# The threshold anomaly from a half-bound state: limits and scaling

## 1. Model and dimensional analysis

A lossless, isotropic, nonmagnetic slab occupies $0<x<a$ and has a bounded index $n(x)$. The semi-infinite claddings on both sides have index $n_0$. A TE plane wave $E_y=\psi(x)e^{i(\beta z-\omega\tau)}$, with time $\tau$ and vacuum wavenumber $k_0=2\pi/\lambda$, meets the slab at the grazing angle $\theta$, so that $\beta=k_0n_0\cos\theta$. The Helmholtz equation becomes

$$-\psi''+U\psi=k^2\psi,\qquad U=-k_0^2\,(n^2-n_0^2),\qquad k=k_0n_0\sin\theta .$$

Grazing incidence is thus the zero-energy limit of one-dimensional scattering.

**Predict.** For a uniform core of index $n_c>n_0$, how many combinations of $\lambda$, $a$, $n_0$, $n_c$ and $\theta$ control the transmission?

Measuring $x$ in units of $a$ leaves two:

$$\kappa=ka,\qquad V=k_0a\sqrt{n_c^2-n_0^2}.$$

A layered core adds the shape of its profile.

## 2. The amplitudes

For incidence from the left, write $\psi=e^{ikx}+r_Le^{-ikx}$ for $x<0$ and $\psi=te^{ik(x-a)}$ for $x>a$. Define the real transfer matrix by

$$\begin{pmatrix}\psi(a)\\ \psi'(a)\end{pmatrix}=\begin{pmatrix}A&B\\ C&D\end{pmatrix}\begin{pmatrix}\psi(0)\\ \psi'(0)\end{pmatrix}.$$

The constant Wronskian gives $AD-BC=1$. Solutions with fixed initial values are analytic in $k^2$, so $A=A_0+A_1k^2+\dots$, and likewise for $B$, $C$ and $D$.

Inverting the matrix gives $1+r_L=t(D-ikB)$ and $1-r_L=t(A+iC/k)$. Their sum and difference yield

$$t=\frac{2}{A+D+i(C/k-kB)},\qquad r_L=\frac t2\left[D-A-i\left(\frac Ck+kB\right)\right].$$

With the unit determinant, the transmittance $T=|t|^2$ obeys

$$\frac1T=1+\frac{(A-D)^2+(C/k+kB)^2}{4}.\tag{1}$$

## 3. Two kinds of threshold

**Predict.** Which coefficient decides what happens as $k\to0$?

It is $C_0$, because $C$ is divided by $k$. In the generic case $C_0\neq0$,

$$t=-\frac{2ik}{C_0}\left[1+\frac{ik(A_0+D_0)}{C_0}+O(k^2)\right],\qquad r_L=-1-\frac{2ikD_0}{C_0}+O(k^2).$$

Hence $T$ vanishes as $\theta^2$ and $r_L\to-1$.

The zero-energy solution $\psi_0$ that equals 1 on the left continues as $A_0+C_0(x-a)$ on the right. It is bounded precisely when $C_0=0$, and it is then called a half-bound state: bounded, but not normalizable. Its ratio $\gamma=\psi_0(+\infty)/\psi_0(-\infty)$ equals $A_0$, and the determinant forces $D_0=1/\gamma$.

**Predict.** Does a half-bound state make the slab transparent?

Now $C/k\to0$, and the amplitudes tend to

$$\boxed{t(0)=\frac{2\gamma}{1+\gamma^2},\qquad r_L(0)=\frac{1-\gamma^2}{1+\gamma^2}.}$$

The threshold transmittance $T_0=t(0)^2$ is nonzero, which is the threshold anomaly, and it equals 1 if and only if $|\gamma|=1$. A mirror-symmetric profile meets this condition, because the bounded solution is unique up to a factor and therefore even or odd about the centre. Incidence from the right replaces $\gamma$ by $1/\gamma$, which keeps $t(0)$ and reverses the sign of the reflection amplitude.

The limits in $\gamma$ follow from $T_0=\operatorname{sech}^2(\ln|\gamma|)$:

- For $|\gamma|$ near 1, $T_0\approx1-(\ln|\gamma|)^2$.
- For $|\gamma|\ll1$, $T_0\approx4\gamma^2(1-2\gamma^2)$.
- For $|\gamma|\gg1$, $T_0\approx4\gamma^{-2}(1-2\gamma^{-2})$.

The crossovers $T_0=1/2$ lie at $|\gamma|=\sqrt2\pm1$. Expanding (1) gives the leading correction in $k$:

$$\frac1T=\frac1{T_0}+\frac{k^2}{4}\left[2\left(\gamma-\frac1\gamma\right)(A_1-D_1)+(B_0+C_1)^2\right]+O(k^4).\tag{2}$$

## 4. Detuning from the half-bound state

Replace a nonzero profile $U$ that has a half-bound state by $(1+\epsilon)U$, with $|\epsilon|\ll1$.

**Predict.** Do the limits $\epsilon\to0$ and $k\to0$ commute?

Let $\phi$ be the detuned zero-energy solution that equals 1 on the left. Then $(\psi_0\phi'-\psi_0'\phi)'=\epsilon U\psi_0\phi$. Integrating across the slab, and then by parts with $U\psi_0=\psi_0''$, gives to first order

$$\gamma C_0=\epsilon\int_0^aU\psi_0^2\,dx=-\epsilon\int_0^a\psi_0'^2\,dx .$$

Let $k$ and $\epsilon$ tend to zero at a fixed ratio. The denominator of $t$ becomes $\gamma+1/\gamma+iC_0/k$, up to terms of order $\epsilon$, so

$$t\approx t(0)\frac{k}{k-i\eta},\qquad T\approx T_0\frac{k^2}{k^2+\eta^2},\qquad \eta=\frac{\epsilon}{1+\gamma^2}\int_0^a\psi_0'^2\,dx .\tag{3}$$

The limits do not commute: $T\to0$ if $k$ vanishes first, and $T\to T_0$ if $\epsilon$ does. The crossover $T=T_0/2$ lies at $k=|\eta|$, that is, at $\sin\theta_c=|\eta|/(k_0n_0)$.

At the pole $k=i\eta$ the outgoing waves vary as $e^{-\eta|x|}$. For $\epsilon>0$ they form a guided mode with decay length $1/\eta$, and for $\epsilon<0$ they grow with distance. The half-bound state therefore marks the cutoff of a mode.

## 5. The uniform core in four limits

A layer of thickness $d$ with $U=-K^2$ has $q=\sqrt{K^2+k^2}$ and

$$A=D=\cos qd,\qquad B=\frac{\sin qd}{q},\qquad C=-q\sin qd .$$

For $d=a$ and $K=V/a$, equation (1) becomes

$$T=\frac1{1+S^2},\qquad S=\frac{V^2\sin Q}{2\kappa Q},\qquad Q=\sqrt{V^2+\kappa^2}.$$

The higher modes, with integer $m\ge1$, have their cutoffs at $V=m\pi$. There $\psi_0=\cos(m\pi x/a)$ in the core, $\gamma=(-1)^m$, and (3) gives $\eta=m^2\pi^2\epsilon/(4a)$.

**Predict.** At cutoff, does the initial fall of $T$ with $\kappa$ depend on $m$?

**Small $\kappa$ at cutoff.** Since $Q\approx m\pi+\tfrac12\kappa^2/(m\pi)$, we get $S\approx(-1)^m\kappa/4$. The mode number drops out of the leading correction:

$$T=1-\frac{\kappa^2}{16}+O(\kappa^4).$$

**Large $\kappa$ at fixed $V$.** Here $Q\approx\kappa+V^2/(2\kappa)$, so

$$S=\frac{V^2\sin\kappa}{2\kappa^2}+\frac{V^4\cos\kappa}{4\kappa^3}+O(\kappa^{-4}).$$

The envelope of the reflectance $1-T$ falls as $\kappa^{-4}$. The bound $|S|\le V^2/(2\kappa Q)$ reaches 1 at $\kappa_*=V\sqrt{(\sqrt2-1)/2}$. Beyond this crossover $T>1/2$, whether or not the slab is at cutoff.

**Small $V$, with $\kappa\ll1$.** Expanding $\sin Q/Q$ gives

$$S\approx\frac{V^2}{2\kappa}\left(1-\frac{V^2+\kappa^2}{6}\right).$$

The crossover $T=1/2$ lies at $\kappa\approx(V^2/2)(1-V^2/6)$.

**Predict.** Do the transmission windows around the cutoffs widen or narrow as $m$ grows?

**Large $V$ at fixed $\kappa$.** Now $Q\approx V+\tfrac12\kappa^2/V$, so

$$S=\frac{V\sin V}{2\kappa}+\frac{\kappa\cos V}{4}+O(V^{-1}).$$

Between cutoffs, $T\approx4\kappa^2/(V\sin V)^2$. Near $V=m\pi+\delta$ we have $|S|\approx|m\pi\delta/(2\kappa)+\kappa/4|$. The window with $T>1/2$ has the full width $4\kappa/(m\pi)$ in $V$, and so narrows as $1/m$.

## 6. An asymmetric core

Take a left layer of thickness $a/3$ with $K_1=3\pi/(2a)$, followed by a layer of thickness $2a/3$ with $K_2=3\pi/(4a)$. At $k=0$ each layer carries the phase $\pi/2$.

**Predict.** What are $\gamma$ and $T_0$?

The solution $\cos K_1x$ reaches the internal interface with value 0 and slope $-K_1$. It continues as $-(K_1/K_2)\sin[K_2(x-a/3)]$ and ends with zero slope. This half-bound state has one node and $\gamma=-2$, so

$$t(0)=-\frac45,\qquad r_L(0)=-\frac35,\qquad T_0=\frac{16}{25}.$$

Expanding the product of the two layer matrices gives $A_1-D_1=5a^2/(3\pi^2)$, $B_0=0$ and $C_1=3a/4$. Also $\int_0^a\psi_0'^2\,dx=9\pi^2/(8a)$. Equations (2) and (3) then yield

$$\frac1T=\frac{25}{16}+\left(\frac9{64}-\frac5{4\pi^2}\right)\kappa^2+O(\kappa^4),\qquad \eta=\frac{9\pi^2\epsilon}{40a}.$$

## 7. Numbers for a model oxide stack

Model a slab buried in silica by the assumed indices $n_0$ = 1.45 and $n_c$ = 1.46, at $\lambda$ = 1550 nm. The results below belong to this model.

The uniform core is at the cutoff $m=1$ for $a$ = 4.54 µm. Then $\kappa$ reaches 26.7 at normal incidence, and $\kappa_*$ corresponds to $\theta$ = 0.0536 rad. The asymmetric core of the same thickness needs the layer indices 1.4724 and 1.4556.

A detuning $\epsilon$ = 0.01 gives the uniform core a guided mode with decay length 184 µm, by (3). The crossover angle $\theta_c$ is 9.24 × 10⁻⁴ rad for the uniform core and 8.32 × 10⁻⁴ rad for the asymmetric one.

**Predict.** At which angles will this detuning remove most of the transmission?

It does so for $\theta<\theta_c$, where $k<\eta$. The table gives $T$ from (1) without expansion.

| $\theta$ (rad) | Uniform, cutoff | Uniform, detuned | Asymmetric, cutoff | Asymmetric, detuned |
|---|---|---|---|---|
| 0.0001 | 1.0000 | 0.0115 | 0.6400 | 0.0091 |
| 0.001 | 1.0000 | 0.5347 | 0.6400 | 0.3747 |
| 0.01 | 0.9956 | 0.9754 | 0.6396 | 0.6270 |
| 0.1 | 0.8780 | 0.8747 | 0.7006 | 0.6970 |
| 0.5 | 0.9997 | 0.9997 | 0.9971 | 0.9970 |

In the first two rows, the largest relative deviation of (3) from the detuned values is 0.98 percent. As $\theta\to0$ both detuned columns vanish as $\theta^2$, while the cutoff columns tend to 1 and $16/25$, the values fixed by $\gamma=-1$ and $\gamma=-2$.

The cutoff curves stay on their plateaus $T_0$ at small angles, while the detuned curves fall away from them, pass $T_0/2$ near $\theta_c$ and tend to zero; for $\theta\gg\theta_c$ the detuning hardly matters. The figure shows $T$ from (1) against $\theta$ on a logarithmic axis for both cores, at cutoff and with $\epsilon$ = 0.01, for $\lambda$ = 1550 nm and $a$ = 4.54 µm. The vertical line marks $\theta_c$ = 9.24 × 10⁻⁴ rad for the uniform core.

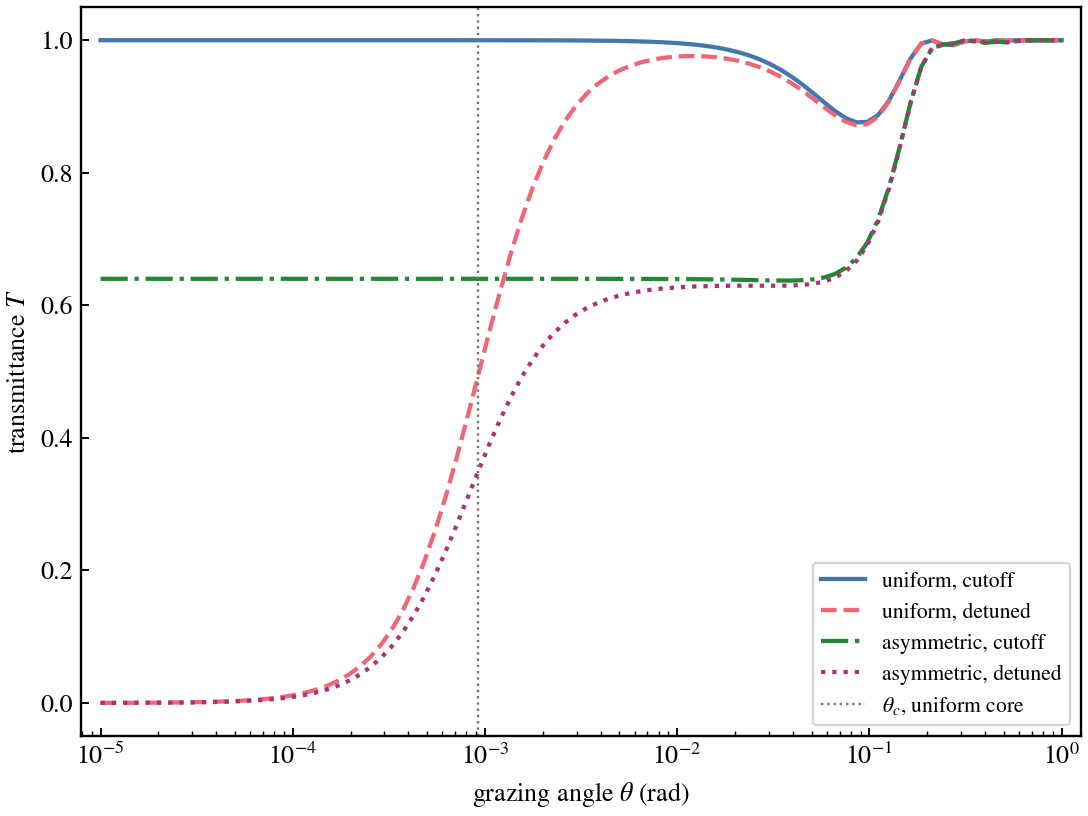

